\section*{Limits and scaling of Zeeman and dipolar reservoirs}

\subsection*{Lowest order}
Place $N$ like nuclear spins $I$, with gyromagnetic ratio $\gamma>0$, on equivalent sites of a rigid lattice in a field $B$ along $z$. The Hamiltonian $H=H_Z+H_d$ contains a Zeeman and a dipolar reservoir:
\begin{equation}
H_Z=-\gamma\hbar B\sum_i I_{iz},\qquad
H_d=\gamma\hbar b\sum_{i<j}\mathbf I_i\cdot D_{ij}\mathbf I_j .
\end{equation}
Here $b=\mu_0\gamma\hbar/4\pi d^3$ (SI), $d$ is the nearest-neighbour distance, and $D_{ij}=(d/r_{ij})^3(1-3\mathbf n\mathbf n^{T})$ for a pair separated by $r_{ij}$ along the unit vector $\mathbf n$.

Assume both reservoirs share one spin temperature $T_s>0$. Write $\beta=1/kT_s$ and $\langle X\rangle=\mathrm{Tr}\,X/(2I+1)^N$. Since $\langle H\rangle=0$, the partition function obeys
\begin{equation}
\ln Z=N\ln(2I+1)+\frac{\beta^2}{2}\langle H^2\rangle-\frac{\beta^3}{6}\langle H^3\rangle+\dots
\label{eq:lnz}
\end{equation}
Using $\langle I_{ip}I_{jq}\rangle=\delta_{ij}\delta_{pq}I(I+1)/3$ and $\mathrm{Tr}\,D_{ij}^2=6(d/r_{ij})^6$ gives $\langle H_ZH_d\rangle=0$ and $\langle H^2\rangle=kC(B^2+B_L^2)$, with Curie constant and local field
\begin{equation}
C=\frac{N\gamma^2\hbar^2I(I+1)}{3k},\qquad
B_L^2=B^2\frac{\mathrm{Tr}\,H_d^2}{\mathrm{Tr}\,H_Z^2}=I(I+1)\sigma b^2,
\end{equation}
where $\sigma=\sum_{j\ne i}(d/r_{ij})^6$. Differentiating the free energy $-kT_s\ln Z$, kept through $\langle H^2\rangle$, yields the total moment, energy, entropy and fixed-field heat capacity:
\begin{align}
M&=\frac{CB}{T_s},& S&=Nk\ln(2I+1)-\frac{C(B^2+B_L^2)}{2T_s^2},\\
E&=-\frac{C(B^2+B_L^2)}{T_s},& c_B&=\frac{C(B^2+B_L^2)}{T_s^2}.
\end{align}

\subsection*{Dimensional analysis}
At fixed $I$ and geometry, the energies $\gamma\hbar B$, $\gamma\hbar B_L$ and $kT_s$ form two independent ratios:
\begin{equation}
x=\frac{B}{B_L},\qquad \epsilon=\frac{\gamma\hbar\sqrt{B^2+B_L^2}}{kT_s}.
\end{equation}
The truncation presumes $\epsilon\ll1$. Then $c_B=NkI(I+1)\epsilon^2/3$, and the entropy lies $c_B/2$ below its maximum.

\subsection*{Field limits}
The dipolar share of $E$ and $c_B$ is $1/(1+x^2)$, so the reservoirs cross over at $B=B_L\propto\gamma/d^3$.

A reversible sweep without heat exchange with the lattice conserves $S$, hence $\epsilon$ and $c_B$. With $T_0$ the zero-field temperature and $M_\infty=CB_L/T_0$,
\begin{align}
\frac{T_s}{T_0}&=\sqrt{1+x^2}\simeq
\begin{cases}1+x^2/2,&x\ll1,\\ x\,(1+1/(2x^2)),&x\gg1,\end{cases}\\
\frac{M}{M_\infty}&=\frac{x}{\sqrt{1+x^2}}\simeq
\begin{cases}x\,(1-x^2/2),&x\ll1,\\ 1-1/(2x^2),&x\gg1.\end{cases}
\end{align}
Lowering the field thus cools the spins at nearly constant moment until $B$ approaches $B_L$; below it, cooling saturates and the moment falls.

Conservation of $S$ at $\epsilon\ll1$ makes $T_s/T_0$ and $M/M_\infty$ functions of $x$ alone, plotted here on logarithmic axes. The two curves exchange asymptotes at $B=B_L$: well above it the temperature follows the line $x$ and the moment stays near $M_\infty$, while well below it the moment follows that line and the temperature levels off at $T_0$. At the crossover itself, $T_s=\sqrt2\,T_0$ and $M=M_\infty/\sqrt2$.

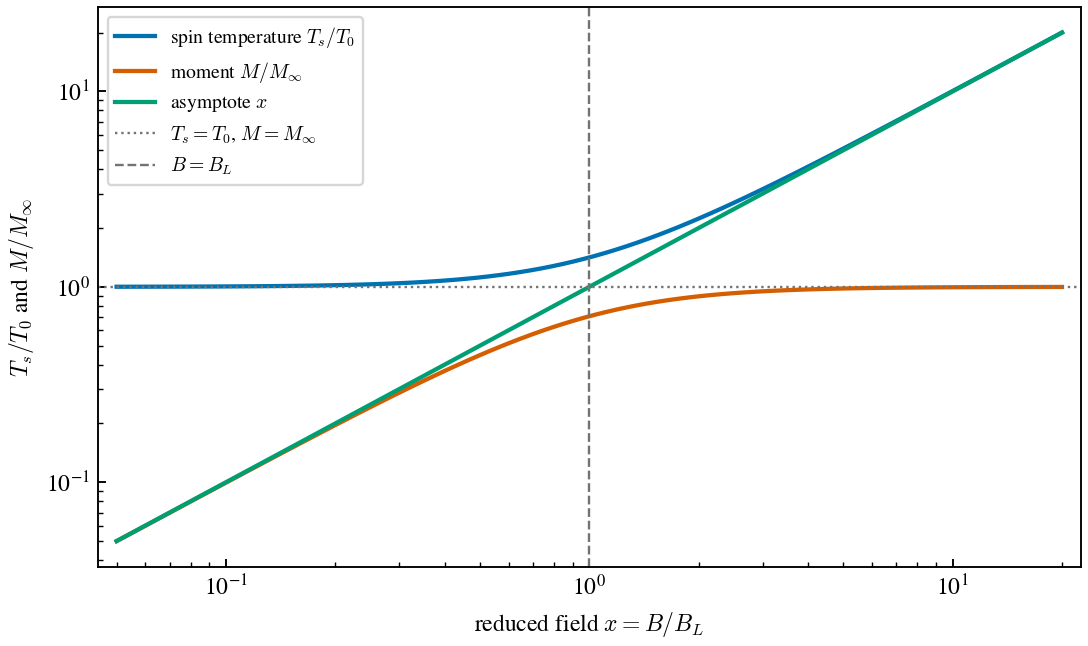

\subsection*{Temperature limits for $I=1/2$}
For $x\to\infty$, drop $H_d$. Then $Z=[2\cosh(\epsilon/2)]^N$ at any $\epsilon$, and
\begin{equation}
\frac{c_B}{Nk}=\frac{\epsilon^2}{4\cosh^2(\epsilon/2)}\simeq
\begin{cases}(\epsilon^2/4)(1-\epsilon^2/4),&\epsilon\ll1,\\ \epsilon^2e^{-\epsilon}(1-2e^{-\epsilon}),&\epsilon\gg1.\end{cases}
\end{equation}
The crossover is the maximum, where $\epsilon\tanh(\epsilon/2)=2$, or $\epsilon$ = 2.40.

At $x=0$, Eq.~\eqref{eq:lnz} gives
\begin{equation}
c_B=\frac{CB_L^2}{T_s^2}\left[1-\beta\frac{\langle H_d^3\rangle}{\langle H_d^2\rangle}+O(\epsilon^2)\right].
\end{equation}
A spin appearing once in a product makes its trace vanish, leaving pairs and triangles. A pair has eigenvalues $-\frac12,-\frac12,1,0$ in units of $\gamma\hbar b(d/r_{ij})^3$; a triangle has six orderings, each weighted $4^{-3}$. Therefore
\begin{equation}
\frac{\langle H_d^3\rangle}{(\gamma\hbar b)^3}=\frac{3}{16}\sum_{i<j}\left(\frac{d}{r_{ij}}\right)^9+\frac{3}{32}\sum_{i<j<l}\mathrm{Tr}(D_{ij}D_{jl}D_{li}).
\end{equation}
This relative correction is linear in $\epsilon=T_L/T_s$, where $T_L=\gamma\hbar B_L/k$ sets the zero-field crossover scale.

\subsection*{Numbers for $^{19}$F in CaF$_2$}
The fluorite lattice constant is $a$ = 5.466 \AA{} (compiled value, R{\aa}sander 2015). Fluorine sites form a simple cubic lattice with $d=a/2$, whose infinite sum is $\sigma$ = 8.402. Assume $I$ = 0.5, $\gamma/2\pi$ = 40 MHz/T and spinless calcium; the following values belong to this model.

The local field is $B_L$ = 0.326 mT, so $T_L$ = 626 nK. At 1 T the Zeeman heat capacity peaks at 0.800 mK.

A reversible, isolated sweep from 1 T and 4 K reaches 40.0 mK at 10 mT, 1.84 mK at $B_L$, and $T_0$ = 1.30 mK at zero field. Throughout, $\epsilon$ = 0.0480\,\% and the heat capacity per volume is 0.0389 J\,m$^{-3}$\,K$^{-1}$.